\section*{Remote phonons through an interlayer: how do permittivities fix the total coupling?}

A silicon channel is covered by an SiO$_2$ interlayer of thickness $t$, and the interlayer by a thick La$_2$O$_3$ film. At in-plane wavevector $q$, an electron at the channel plane couples to several lattice modes $n$ of the two oxides, with matrix elements $M_n(q)$ and energies $\hbar\omega_n(q)$. I have been given the sum rule
\begin{equation}
\sum_n\frac{2|M_n(q)|^2}{\hbar\omega_n(q)}
=\frac{e^2}{\varepsilon_0 A q}\left[\frac{1}{\kappa_s+\mathcal E_\infty}-\frac{1}{\kappa_s+\mathcal E_0}\right],
\label{rule}
\end{equation}
\begin{equation}
\mathcal E=\kappa_i\,\frac{\kappa_h+\kappa_i\tanh qt}{\kappa_i+\kappa_h\tanh qt}.
\label{E}
\end{equation}
Here $\mathcal E_\infty$ contains the high-frequency permittivities of both oxides and $\mathcal E_0$ their static ones. Why do the mode frequencies drop out on the right, and where does the factor 2 come from? I also expected the sum to vanish for $qt\gg1$, because the La$_2$O$_3$ is then far away. Equation (\ref{rule}) does not seem to do that. What remains?

\section*{Answer}

The sum is the static part of a response function. The lattice's contribution to the potential of a charge sheet can be written in two ways: with oscillators, which brings in $M_n$ and $\omega_n$, and with permittivities. Equating the two at zero frequency gives the rule. What remains for a thick interlayer is the coupling to the phonons of the interlayer itself.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Silicon fills $z>0$, the interlayer $-t<z<0$, and the high-permittivity oxide $z<-t$. Their relative permittivities $\kappa_s,\kappa_i,\kappa_h$ are local and isotropic, and the interfaces are sharp planes. The vacuum permittivity is $\varepsilon_0$, and $e>0$.
\item Retardation is left out, so the potential obeys electrostatics at each frequency.
\item $\kappa_s$ is the same at all frequencies considered. The oxide permittivities depend on frequency through harmonic, undamped lattice vibrations with $\omega_n>0$. The label $\infty$ means that the lattice is held at rest while the bound electrons respond at once. The label 0 means zero frequency.
\item The channel electrons lie in the plane $z=0^+$. Their own mobile screening is not included in $M_n$.
\item The normalisation area is $A$, and $q=|\mathbf q|>0$.
\end{enumerate}

For a number density $\nu(\mathbf r,t')$ of electrons in the channel plane, at time $t'$, define
\begin{equation}
N_{\mathbf q}=\int \nu\,\exp(i\mathbf q\cdot\mathbf r)\,d^2r,\qquad
\nu=\frac1A\sum_{\mathbf q}N_{-\mathbf q}\exp(i\mathbf q\cdot\mathbf r).
\end{equation}
The matrix elements are defined by the Hamiltonian
\begin{equation}
H=\sum_{\mathbf q,n}\hbar\omega_n a^\dagger_{\mathbf qn}a_{\mathbf qn}
+\sum_{\mathbf q,n}M_n(\mathbf q)N_{\mathbf q}X_{\mathbf qn},\qquad
X_{\mathbf qn}=a_{\mathbf qn}+a^\dagger_{-\mathbf qn}.
\label{H}
\end{equation}
The constant zero-point energy is omitted. Since $H$ is Hermitian, $M_n(-\mathbf q)=M_n(\mathbf q)^*$.

\subsection*{Step 1: the potential from permittivities}

Put a charge sheet with Fourier amplitude $\sigma_{\mathbf q}$ at $z=0^+$. Away from the sheet and the interfaces, Laplace's equation makes the potential a combination of $\exp(\pm qz)$. In the high-permittivity oxide, the part that decays for $z\to-\infty$ is $\phi\propto\exp[q(z+t)]$. In the interlayer write
\begin{equation}
\phi(z)=C\cosh q(z+t)+D\sinh q(z+t).
\end{equation}
Continuity of $\phi$ and of $\kappa\,\partial_z\phi$ at $z=-t$ gives $\kappa_iD=\kappa_hC$. Just below the channel plane, therefore,
\begin{equation}
\frac{\kappa_i\,\partial_z\phi}{q\,\phi}\bigg|_{0^-}
=\kappa_i\,\frac{\kappa_i\sinh qt+\kappa_h\cosh qt}{\kappa_i\cosh qt+\kappa_h\sinh qt}=\mathcal E .
\end{equation}
Division by $\cosh qt$ gives (\ref{E}). The two oxides thus act on the channel plane like a single half-space of permittivity $\mathcal E$.

In silicon the potential decays as $\exp(-qz)$. The jump of the normal displacement across the sheet is $\varepsilon_0q(\kappa_s+\mathcal E)\phi_{\mathbf q}=\sigma_{\mathbf q}$, so
\begin{equation}
\phi_{\mathbf q}=\frac{\sigma_{\mathbf q}}{\varepsilon_0q(\kappa_s+\mathcal E)} .
\label{phi}
\end{equation}

The channel density has $\sigma_{\mathbf q}=-eN_{-\mathbf q}/A$. A probe electron has potential energy $-e\phi$. Let the density oscillate at frequency $\omega$. By linearity, the lattice part of this energy is the full value minus the value with the lattice at rest:
\begin{equation}
V^{\rm lat}_{\mathbf q}=\frac{e^2N_{-\mathbf q}}{\varepsilon_0Aq}
\left[\frac1{\kappa_s+\mathcal E(\omega)}-\frac1{\kappa_s+\mathcal E_\infty}\right].
\label{Vdiel}
\end{equation}

\subsection*{Step 2: the same potential from oscillators}

Treat $N_{\mathbf q}(t')$ as a prescribed function of time. The commutators of $a_{\mathbf qn}$ and $a^\dagger_{-\mathbf qn}$ with (\ref{H}) give
\begin{align}
i\hbar\,\dot a_{\mathbf qn}&=\hbar\omega_na_{\mathbf qn}+M_n(\mathbf q)^*N_{-\mathbf q},\\
i\hbar\,\dot a^\dagger_{-\mathbf qn}&=-\hbar\omega_na^\dagger_{-\mathbf qn}-M_n(\mathbf q)^*N_{-\mathbf q}.
\end{align}
In the sum of these equations the driving terms cancel, and in the difference they add. With $Y=a_{\mathbf qn}-a^\dagger_{-\mathbf qn}$,
\begin{equation}
i\hbar\dot X=\hbar\omega_nY,\qquad i\hbar\dot Y=\hbar\omega_nX+2M_n^*N_{-\mathbf q}.
\end{equation}
This is where the factor 2 arises: both $a$ and $a^\dagger$ are driven. Eliminating $Y$ gives
\begin{equation}
\ddot X_{\mathbf qn}+\omega_n^2X_{\mathbf qn}=-\frac{2\omega_n}{\hbar}M_n(\mathbf q)^*N_{-\mathbf q}(t').
\end{equation}
For $N_{-\mathbf q}\propto\cos\omega t'$ with $\omega\neq\omega_n$, the driven solution is
\begin{equation}
\langle X_{\mathbf qn}\rangle=-\frac{2\omega_n}{\hbar}\,\frac{M_n(\mathbf q)^*N_{-\mathbf q}}{\omega_n^2-\omega^2}.
\end{equation}
According to (\ref{H}), a probe electron at $\mathbf r$ has the energy $\sum_{\mathbf q,n}M_n\exp(i\mathbf q\cdot\mathbf r)\langle X_{\mathbf qn}\rangle$. Its Fourier amplitude is
\begin{equation}
V^{\rm lat}_{\mathbf q}=-N_{-\mathbf q}\sum_n\frac{2\omega_n|M_n|^2}{\hbar(\omega_n^2-\omega^2)} .
\label{Vosc}
\end{equation}

\subsection*{Step 3: equate and set the frequency to zero}

Equations (\ref{Vdiel}) and (\ref{Vosc}) describe the same energy. Hence
\begin{equation}
\sum_n\frac{2\omega_n|M_n|^2}{\hbar(\omega_n^2-\omega^2)}
=\frac{e^2}{\varepsilon_0Aq}\left[\frac1{\kappa_s+\mathcal E_\infty}-\frac1{\kappa_s+\mathcal E(\omega)}\right].
\label{dyn}
\end{equation}
At $\omega=0$ each term on the left becomes $2|M_n|^2/(\hbar\omega_n)$, and $\mathcal E(\omega)$ becomes $\mathcal E_0$. This is (\ref{rule}). The frequencies drop out on the right because a static charge probes the static permittivities, whatever the distribution of modes that produces them.

Equation (\ref{dyn}) also gives each coupling separately. Its right-hand side has poles where
\begin{equation}
\kappa_s+\mathcal E(\omega_n)=0.
\label{modes}
\end{equation}
For a simple pole, comparing residues in the variable $\omega^2$ yields
\begin{equation}
|M_n|^2=\frac{\hbar e^2}{2\varepsilon_0Aq\,\omega_n}
\left[\frac{d\mathcal E}{d(\omega^2)}\right]^{-1}_{\omega_n}.
\label{Mn}
\end{equation}

\subsection*{A second route to the factor 2: energy}

Take a density that is fixed in time. The part of $H$ that contains $a_{\mathbf qn}$ and its adjoint is, with $c=M_n(\mathbf q)N_{\mathbf q}$,
\begin{equation}
\hbar\omega_na^\dagger a+ca+c^*a^\dagger
=\hbar\omega_n\left(a^\dagger+\frac{c}{\hbar\omega_n}\right)\left(a+\frac{c^*}{\hbar\omega_n}\right)-\frac{|c|^2}{\hbar\omega_n}.
\end{equation}
The shifted operators obey the same commutation relation, so the ground-state energy falls by $|M_n|^2|N_{\mathbf q}|^2/(\hbar\omega_n)$ for each $\mathbf q$ and $n$.

In electrostatics, raise the charge slowly from zero to its final value. The potential grows in proportion to the charge, so the work is $U=\frac12\int\sigma\phi\,d^2r$. With (\ref{phi}),
\begin{equation}
U=\sum_{\mathbf q}\frac{e^2|N_{\mathbf q}|^2}{2\varepsilon_0Aq(\kappa_s+\mathcal E)} .
\end{equation}
The work is $U_0$ if the lattice follows and $U_\infty$ if it is held at rest. The difference $U_\infty-U_0$ is the energy gained by relaxation. Equating it to the oscillator result, wavevector by wavevector, gives
\begin{equation}
\sum_n\frac{|M_n|^2}{\hbar\omega_n}=\frac{e^2}{2\varepsilon_0Aq}
\left[\frac1{\kappa_s+\mathcal E_\infty}-\frac1{\kappa_s+\mathcal E_0}\right],
\end{equation}
which is (\ref{rule}) divided by 2.

\subsection*{What remains under a thick interlayer}

Write $B$ for the square bracket in (\ref{rule}), and define
\begin{equation}
y=\exp(-2qt),\qquad r=\frac{\kappa_h-\kappa_i}{\kappa_h+\kappa_i}.
\end{equation}
Expressing $\tanh qt$ as $(1-y)/(1+y)$ turns (\ref{E}) into $\mathcal E=\kappa_i(1+ry)/(1-ry)$, so
\begin{equation}
\frac1{\kappa_s+\mathcal E}=\frac{1-ry}{\kappa_s+\kappa_i-(\kappa_s-\kappa_i)ry}
=\frac1{\kappa_s+\kappa_i}-\frac{2\kappa_i\,r}{(\kappa_s+\kappa_i)^2}\,y+O(y^2).
\end{equation}
Now subtract the static expression from the high-frequency one. With $r_\infty$ and $r_0$ formed from the respective permittivities,
\begin{equation}
B=\frac1{\kappa_s+\kappa_{i\infty}}-\frac1{\kappa_s+\kappa_{i0}}
+2y\left[\frac{\kappa_{i0}r_0}{(\kappa_s+\kappa_{i0})^2}-\frac{\kappa_{i\infty}r_\infty}{(\kappa_s+\kappa_{i\infty})^2}\right]+O(y^2).
\label{thick}
\end{equation}
The first two terms do not contain $\kappa_h$. They are the bracket for silicon against a half-space of interlayer material. They vanish if $\kappa_{i0}=\kappa_{i\infty}$, that is, if the interlayer has no polar lattice response. Your expectation that $B$ vanishes at large $qt$ holds in that case.

To isolate the La$_2$O$_3$ lattice, release the lattices in a stated order: first the interlayer, then the high-permittivity oxide. The second release contributes
\begin{equation}
B_h=\frac1{\kappa_s+\mathcal E(\kappa_{i0},\kappa_{h\infty})}-\frac1{\kappa_s+\mathcal E(\kappa_{i0},\kappa_{h0})}.
\end{equation}
For positive permittivities its sign follows from
\begin{equation}
\frac{\partial\mathcal E}{\partial\kappa_h}=\frac{\kappa_i^2(1-\tanh^2qt)}{(\kappa_i+\kappa_h\tanh qt)^2}>0 ,
\end{equation}
so $B_h>0$ when $\kappa_{h0}>\kappa_{h\infty}$. To first order in $y$,
\begin{equation}
B_h\simeq\frac{2\kappa_{i0}}{(\kappa_s+\kappa_{i0})^2}
\left[\frac{\kappa_{h0}-\kappa_{i0}}{\kappa_{h0}+\kappa_{i0}}-\frac{\kappa_{h\infty}-\kappa_{i0}}{\kappa_{h\infty}+\kappa_{i0}}\right]\exp(-2qt).
\end{equation}
The exponent contains $2qt$ because the field crosses the interlayer twice: from the channel charge to the oxide, and back to the probe electron.

In the opposite limit, $qt\to0$, equation (\ref{E}) gives $\mathcal E\to\kappa_h$. The interlayer then drops out of the sum rule.

\subsection*{Numbers for a model Si/SiO$_2$/La$_2$O$_3$ stack}

Take $t=2$ nm and $q=1$ nm$^{-1}$, so that $qt=2.0$ and $y=0.0183$. For silicon I use the compiled static value $\kappa_s=11.7$ at 300 K (Ioffe Institute). The oxide permittivities are assumed: $\kappa_{i\infty}=2$ and $\kappa_{i0}=4$ for the interlayer, $\kappa_{h\infty}=5$ and $\kappa_{h0}=25$ for the high-permittivity oxide. The results below therefore belong to this model stack.

Equation (\ref{E}) gives $\mathcal E_\infty=2.032$ and $\mathcal E_0=4.108$. Then
\begin{equation}
B=0.009563,\qquad
A\sum_n\frac{2|M_n|^2}{\hbar\omega_n}=\frac{e^2B}{\varepsilon_0q}=173.1\ \mathrm{meV\,nm^2}.
\end{equation}
The $y$-independent part of (\ref{thick}) is $0.009298$, and with the term linear in $y$ it becomes $0.009562$. Releasing the La$_2$O$_3$ lattice after that of the interlayer supplies $3.8\,\%$ of $B$.

The interlayer thickness $t$ is varied in the plot of $B$ and $B_h$, with $q=1$ nm$^{-1}$ and the permittivities held at the values above. At $t=0$ the two curves meet, because the interlayer has dropped out. As $t$ grows, $B_h$ falls towards zero, while $B$ levels off at 0.009298, the bracket for silicon against the interlayer material alone.

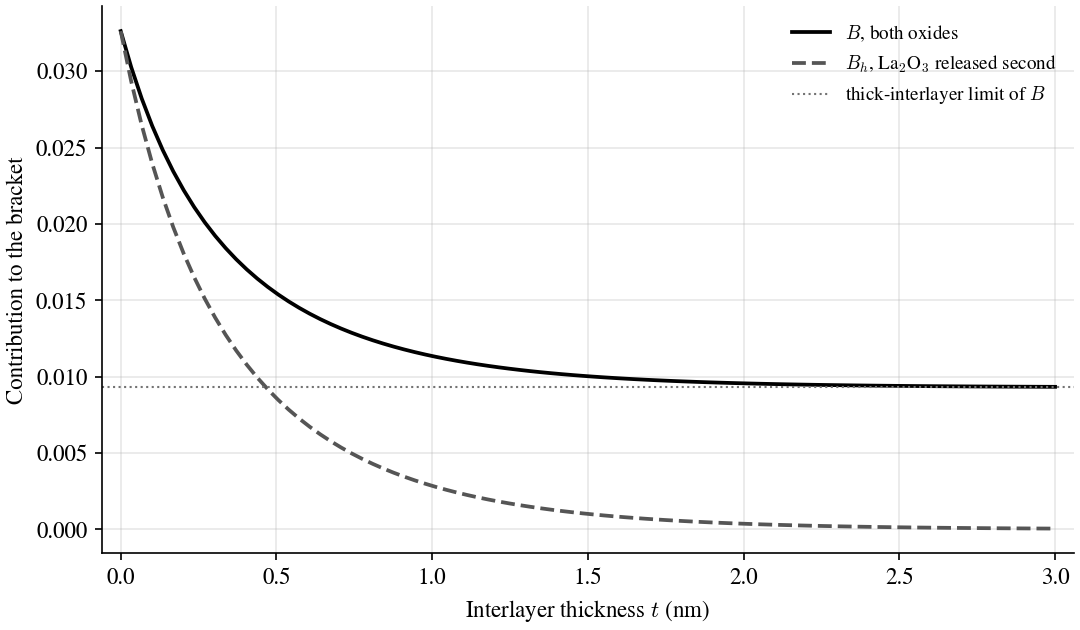

The sum can also be built mode by mode. Give each oxide one oscillator,
\begin{equation}
\kappa(\omega)=\kappa_\infty+\frac{\kappa_0-\kappa_\infty}{1-\omega^2/\omega_T^2},
\end{equation}
with assumed transverse energies $\hbar\omega_T=100$ meV in the interlayer and 25 meV in the high-permittivity oxide. Clearing the denominators in (\ref{modes}) leaves a cubic equation in $\omega^2$. Its three roots and the couplings from (\ref{Mn}) are:

\begin{center}
\begin{tabular}{ccc}
mode & $\hbar\omega_n$ (meV) & $2A|M_n|^2/(\hbar\omega_n)$ (meV\,nm$^2$)\\ \hline
1 & 43.97 & 7.021\\
2 & 106.7 & 153.9\\
3 & 116.1 & 12.12\\ \hline
sum & & 173.1
\end{tabular}
\end{center}

The sum agrees with the value obtained from the permittivities. Mode 2 makes the largest contribution. By (\ref{rule}), the two assumed transverse energies do not affect this sum: for other positive values of them, the entries of the last column still add up to 173.1 meV\,nm$^2$.